# Penalty error and augmented-Lagrangian rate on a relaxed energy profile

## 1. Premises and conventions

A geometry is described by a vector $x\in\mathbb R^n$, $n\ge 2$, of displacements along orthonormal directions of configuration space. The energy is harmonic,

$$E(x)=E_0+b^{T}x+\tfrac12 x^{T}Hx ,\qquad H=H^{T},$$

and the constraint is linear,

$$c(x)=g^{T}x=0,\qquad g\neq 0 .$$

The origin $x=0$ therefore satisfies the constraint. The constraint function $c$ is a length, so $g$ has no unit, and the penalty strength $\sigma>0$ has the unit of $H$, energy per length squared.

Write $\gamma=|g|$ and $e=g/\gamma$. Let $Z$ be an $n\times(n-1)$ matrix whose orthonormal columns span the directions perpendicular to $g$, so that $Z^{T}Z=1$ and $Z^{T}e=0$. The energy is resolved in this basis by

$$\beta=e^{T}b,\quad p=Z^{T}b,\quad \eta=e^{T}He,\quad r=Z^{T}He,\quad T=Z^{T}HZ .$$

The premise on the energy is that $T$ is positive definite. The energy then has a unique minimum on each plane $c(x)=u$. The full matrix $H$ need not be positive definite.

## 2. The relaxed profile

The relaxed profile is the lowest energy at a prescribed value of the constraint function,

$$V(u)=\min_{c(x)=u}E(x).$$

Each $x$ with $c(x)=u$ has the form $x=(u/\gamma)e+Zw$ with $w\in\mathbb R^{n-1}$, because $g^{T}e=\gamma$ and $g^{T}Z=0$. Insertion gives

$$E=E_0+\frac{\beta}{\gamma}u+\frac{\eta}{2\gamma^2}u^2+\Big(p+\frac{u}{\gamma}r\Big)^{T}w+\tfrac12 w^{T}Tw .$$

Since $T$ is positive definite, the minimum over $w$ lies at

$$w=-T^{-1}\Big(p+\frac{u}{\gamma}r\Big),$$

and it lowers the energy by $\tfrac12(p+ur/\gamma)^{T}T^{-1}(p+ur/\gamma)$. Collecting powers of $u$ yields

$$V(u)=V_0+\lambda u+\tfrac12Ku^2,$$

with

$$V_0=E_0-\tfrac12p^{T}T^{-1}p,\qquad \lambda=\frac{\beta-r^{T}T^{-1}p}{\gamma},\qquad K=\frac{\eta-r^{T}T^{-1}r}{\gamma^2}.$$

The curvature $K$ may have either sign, because $\eta$ is not restricted. The energy sought by the constrained calculation is $V_0=V(0)$.

The slope $\lambda$ is the Lagrange multiplier. At the constrained minimum the gradient has no component along the columns of $Z$, so $\nabla E=\nu g$ for some number $\nu$. Along the relaxed path $x(u)$ the identity $g^{T}x(u)=u$ gives $g^{T}\,dx/du=1$. Hence

$$\lambda=V'(0)=\nabla E^{T}\frac{dx}{du}=\nu\, g^{T}\frac{dx}{du}=\nu .$$

The sign convention is thus $\nabla E=\lambda\nabla c$ at the constrained minimum.

## 3. Reduction to one variable

Let $\mu$ be an estimate of $\lambda$. With the above sign convention the augmented Lagrangian is

$$L_\sigma(x,\mu)=E(x)-\mu\,c(x)+\tfrac12\sigma c(x)^2 .$$

The plain penalty function is the case $\mu=0$. The two added terms depend on $x$ through $u=c(x)$ alone. Minimising first over $w$ at fixed $u$ therefore replaces $E$ by $V(u)$ and leaves

$$V(u)-\mu u+\tfrac12\sigma u^2
=V_0+(\lambda-\mu)u+\tfrac12(K+\sigma)u^2 .$$

This function has a unique minimum if and only if

$$K+\sigma>0 .$$

Under this condition, setting its derivative to zero gives the violation

$$u(\mu)=\frac{\mu-\lambda}{K+\sigma},$$

and substitution gives the minimum value

$$\min_xL_\sigma(x,\mu)=V_0-\frac{(\lambda-\mu)^2}{2(K+\sigma)} .$$

## 4. Error of the plain penalty

For $\mu=0$ the violation and the penalised energy are

$$u_\sigma=-\frac{\lambda}{K+\sigma},\qquad
\min_x\Big[E+\tfrac12\sigma c^2\Big]=V_0-\frac{\lambda^2}{2(K+\sigma)} .$$

The penalised geometry is displaced down the slope of the profile. For $\lambda\ne0$ the violation is nonzero at every finite $\sigma$.

The energy $E$ without the penalty term has a different error at the same geometry. Since that geometry is relaxed at $u=u_\sigma$, its energy is $V(u_\sigma)$, and

$$V(u_\sigma)-V_0=-\frac{\lambda^2}{K+\sigma}+\frac{K\lambda^2}{2(K+\sigma)^2}
=-\frac{\lambda^2(K+2\sigma)}{2(K+\sigma)^2}.$$

For $\lambda\neq0$ its ratio to the error of the penalised energy is

$$\frac{K+2\sigma}{K+\sigma}=1+\frac{\sigma}{K+\sigma},$$

which tends to 2 as $\sigma\to\infty$. Removing the penalty term from the reported energy thus increases the magnitude of the error, because that positive term offsets part of the descent along the profile.

## 5. Condition number

The Hessian of $L_\sigma$ with respect to $x$ is

$$A(\sigma)=H+\sigma gg^{T}.$$

It does not depend on $\mu$. For $v=\alpha e+Zw$, completing the square in $w$ gives

$$v^{T}Av=(w+\alpha T^{-1}r)^{T}T(w+\alpha T^{-1}r)+\gamma^2(K+\sigma)\alpha^2 .$$

Hence $A$ is positive definite if and only if $K+\sigma>0$, in agreement with Section 3. The change of variables $w\to w+\alpha T^{-1}r$ has unit determinant, so

$$\det A(\sigma)=\gamma^2(K+\sigma)\det T .$$

Let $\Lambda$ and $\ell$ be the largest and smallest eigenvalues of $A$, and let $h$ be the smallest eigenvalue of $T$. The condition number is $\kappa=\Lambda/\ell$ for $K+\sigma>0$.

**Largest eigenvalue.** The Rayleigh quotient of $e$ bounds $\Lambda$ from below. For any unit vector $v$, the inequalities $(g^{T}v)^2\le\gamma^2$ and $v^{T}Hv\le\|H\|$, with the spectral norm, bound it from above:

$$\gamma^2\sigma+\eta\le\Lambda\le\gamma^2\sigma+\|H\| .$$

Division by $\sigma$ shows that $\Lambda/\sigma\to\gamma^2$.

**Smallest eigenvalue.** On vectors $v=Zw$ the penalty vanishes, so $\ell\le h$. Take any $t<h$. Then $T-t\,1$ is positive definite, and the same completion of the square applied to $A-t\,1$ shows that this matrix is positive definite when

$$\gamma^2\sigma+\eta-t-r^{T}(T-t\,1)^{-1}r>0 .$$

This inequality holds for all sufficiently large $\sigma$, and then $t<\ell\le h$. Since $t$ may be taken arbitrarily close to $h$, it follows that $\ell\to h$.

The two limits give

$$\lim_{\sigma\to\infty}\frac{\kappa(\sigma)}{\sigma}=\frac{\gamma^2}{h}.$$

The condition number therefore grows linearly at large $\sigma$. For $K<0$ it also diverges as $\sigma$ approaches $|K|$ from above, because there $\det A\to0$ while the trace of $A$ tends to a positive limit. To verify the latter, note that the limiting matrix is positive semidefinite and contains the positive definite block $T$.

## 6. Rate of the multiplier update

After $L_\sigma(x,\mu_k)$ has been minimised, let $u_k=u(\mu_k)$ and update

$$\mu_{k+1}=\mu_k-\sigma u_k .$$

Subtracting $\lambda$ and inserting $u_k=(\mu_k-\lambda)/(K+\sigma)$ gives

$$\mu_{k+1}-\lambda=\Big(1-\frac{\sigma}{K+\sigma}\Big)(\mu_k-\lambda)
=\rho\,(\mu_k-\lambda),\qquad \rho=\frac{K}{K+\sigma}.$$

With the starting value $\mu_0=0$, repeated use of this relation yields

$$\mu_k-\lambda=-\lambda\rho^k,\qquad u_k=-\frac{\lambda\rho^k}{K+\sigma}.$$

The first minimisation is the plain penalty calculation, and each update multiplies the violation by $\rho$.

The iteration converges from every starting value if and only if $|\rho|<1$. Given $K+\sigma>0$, this condition is $|K|<K+\sigma$. The cases are as follows.

- For $K>0$ it reads $0<\sigma$, so each positive penalty strength gives convergence, with $0<\rho<1$.
- For $K=0$ the factor is $\rho=0$, and one update gives $\mu_1=\lambda$.
- For $K<0$ it reads $-K<K+\sigma$, that is $\sigma>2|K|$. The factor is negative, so the error alternates in sign.

For $K<0$ and $|K|<\sigma<2|K|$ each minimisation is well posed, yet $\rho<-1$ and any nonzero multiplier error grows. At $\sigma=2|K|$ the factor is $-1$ and the error changes sign without shrinking.

## 7. Cost of a prescribed tolerance

Let the violation be required to satisfy $|u|\le\tau$, with $\tau>0$ and $\lambda\ne0$. For the plain penalty with $K+\sigma>0$, the condition $|\lambda|/(K+\sigma)\le\tau$ is equivalent to

$$\sigma\ge\sigma_\tau=\frac{|\lambda|}{\tau}-K .$$

By Section 5 the condition number at $\sigma_\tau$ satisfies $\tau\kappa(\sigma_\tau)\to\gamma^2|\lambda|/h$ as $\tau\to0$. It grows as the inverse of the tolerance.

The augmented Lagrangian keeps $\sigma$, and hence $\kappa$, fixed. For $0<|\rho|<1$, taking logarithms of $|\lambda||\rho|^m/(K+\sigma)\le\tau$ gives the required number $m$ of updates:

$$m\ge\frac{\ln\!\big[|\lambda|/(\tau(K+\sigma))\big]}{\ln(1/|\rho|)} .$$

The smallest nonnegative integer that satisfies this inequality suffices. It grows as the logarithm of $1/\tau$.

## 8. Profiles that are not quadratic

The rate has a local counterpart for a general energy and a general constraint function. The premises are a neighbourhood of geometries on which the relaxed minimum

$$V(u)=\min_{c(x)=u}E(x)$$

exists for $u$ near zero, and a profile $V$ that is twice continuously differentiable there. Define $\lambda=V'(0)$ and $K=V''(0)$, and let $K+\sigma>0$. Minimising in two stages, as in Section 3, leaves the stationarity condition

$$V'(u)+\sigma u=\mu .$$

It is satisfied by $u=0$, $\mu=\lambda$. Its derivative with respect to $u$ at that point is $K+\sigma\neq0$, so the implicit function theorem supplies a continuously differentiable branch $u(\mu)$ with $u(\lambda)=0$ and

$$\frac{du}{d\mu}=\frac{1}{V''(u)+\sigma}.$$

By continuity the denominator stays positive near $\mu=\lambda$, so the branch consists of strict local minima of the reduced function. The stationarity condition also turns the update into

$$\mu_{\rm new}=\mu-\sigma u(\mu)=V'(u(\mu)) .$$

The new multiplier is the slope of the profile at the geometry just reached. Differentiation gives

$$\left.\frac{d\mu_{\rm new}}{d\mu}\right|_{\mu=\lambda}=\frac{K}{K+\sigma}=\rho .$$

If $|\rho|<1$, choose $q$ with $|\rho|<q<1$. By continuity the derivative has magnitude below $q$ in some interval centred on $\lambda$, and the mean value theorem gives $|\mu_{\rm new}-\lambda|\le q|\mu-\lambda|$ there. Iterates started in this interval and kept on this branch converge to $\lambda$.

## 9. Illustration: a vacancy jump in a model fcc metal line

The coordinate $x_1$ is the displacement of the jumping atom towards the vacancy. The coordinate $x_2$ is the amplitude of a normalised outward displacement of the atoms that border the window on its path. All other displacements are held at zero. The constraint $c=x_1=0$ holds the jumping atom at a chosen point of its path, so $g=(1,0)^{T}$, $\gamma=1$ and $T=H_{22}$.

The model has the following assumed parameters. The gradient components are $b_1=$ 0.4 eV/Å and $b_2=$ −0.6 eV/Å. The Hessian elements are $H_{11}=$ −1 eV/Å², $H_{12}=$ −1.5 eV/Å² and $H_{22}=$ 9 eV/Å². The formulas of Section 2 become

$$\lambda=b_1-\frac{H_{12}b_2}{H_{22}},\qquad K=H_{11}-\frac{H_{12}^2}{H_{22}},$$

and give $\lambda=$ 0.300 eV/Å and $K=$ −1.25 eV/Å². The profile has its maximum at $u=-\lambda/K=$ 0.240 Å, ahead of the constrained position. A minimum of the penalised function requires $\sigma>$ 1.25 eV/Å², and convergence of the multiplier requires $\sigma>$ 2.50 eV/Å².

For a tolerance $\tau=$ 0.0001 Å, the plain penalty needs $\sigma_\tau=$ 3001 eV/Å². This strength forms the last row of the table, in which $u_\sigma$ and the energy deficit $\lambda^2/[2(K+\sigma)]$ belong to the plain penalty.

| $\sigma$ (eV/Å²) | $u_\sigma$ (Å) | Deficit (meV) | $\rho$ | $\kappa$ |
|---|---|---|---|---|
| 2 | −0.400 | 60 | −1.67 | 12.7 |
| 5 | −0.0800 | 12 | −0.333 | 2.63 |
| 20 | −0.0160 | 2.40 | −0.0667 | 2.19 |
| 3001 | −1.00 × 10⁻⁴ | 0.0150 | −4.17 × 10⁻⁴ | 333 |

In the first row the penalised minimum exists, but $|\rho|>1$ and the multiplier update diverges. The condition number falls over the first three rows and is larger again in the last row.

How does the choice of $\sigma$ trade the conditioning of each minimisation against the convergence of the multiplier? The plot shows $\kappa$ and $|\rho|$ against $\sigma$ for the fixed Hessian elements $H_{11}=$ −1 eV/Å², $H_{12}=$ −1.5 eV/Å² and $H_{22}=$ 9 eV/Å². Beyond $\sigma=2|K|$ the factor $|\rho|$ lies below 1 and keeps falling, whereas $\kappa$ passes through a minimum and then rises, so a larger $\sigma$ eventually buys faster convergence at the price of poorer conditioning.

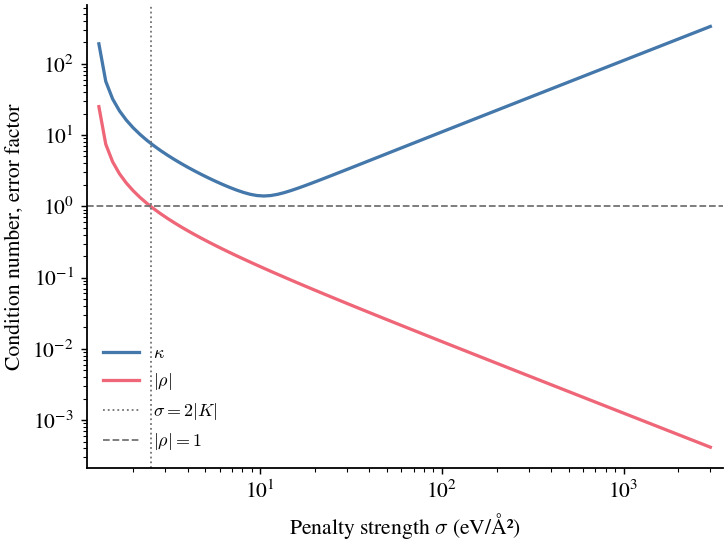

At $\sigma=$ 20 eV/Å² the augmented Lagrangian, started from $\mu_0=0$, gives the following sequence.

| $k$ | $\mu_k$ (eV/Å) | $u_k$ (Å) | $V(u_k)-V_0$ (meV) |
|---|---|---|---|
| 0 | 0 | −0.0160 | −4.96 |
| 1 | 0.3200 | 0.00107 | 0.319 |
| 2 | 0.2987 | −7.11 × 10⁻⁵ | −0.0213 |

The violation alternates in sign, as $K<0$ requires, and meets the tolerance after two updates, that is after three minimisations. Each of them has the condition number 2.19, whereas the single penalty minimisation that meets the same tolerance has 333.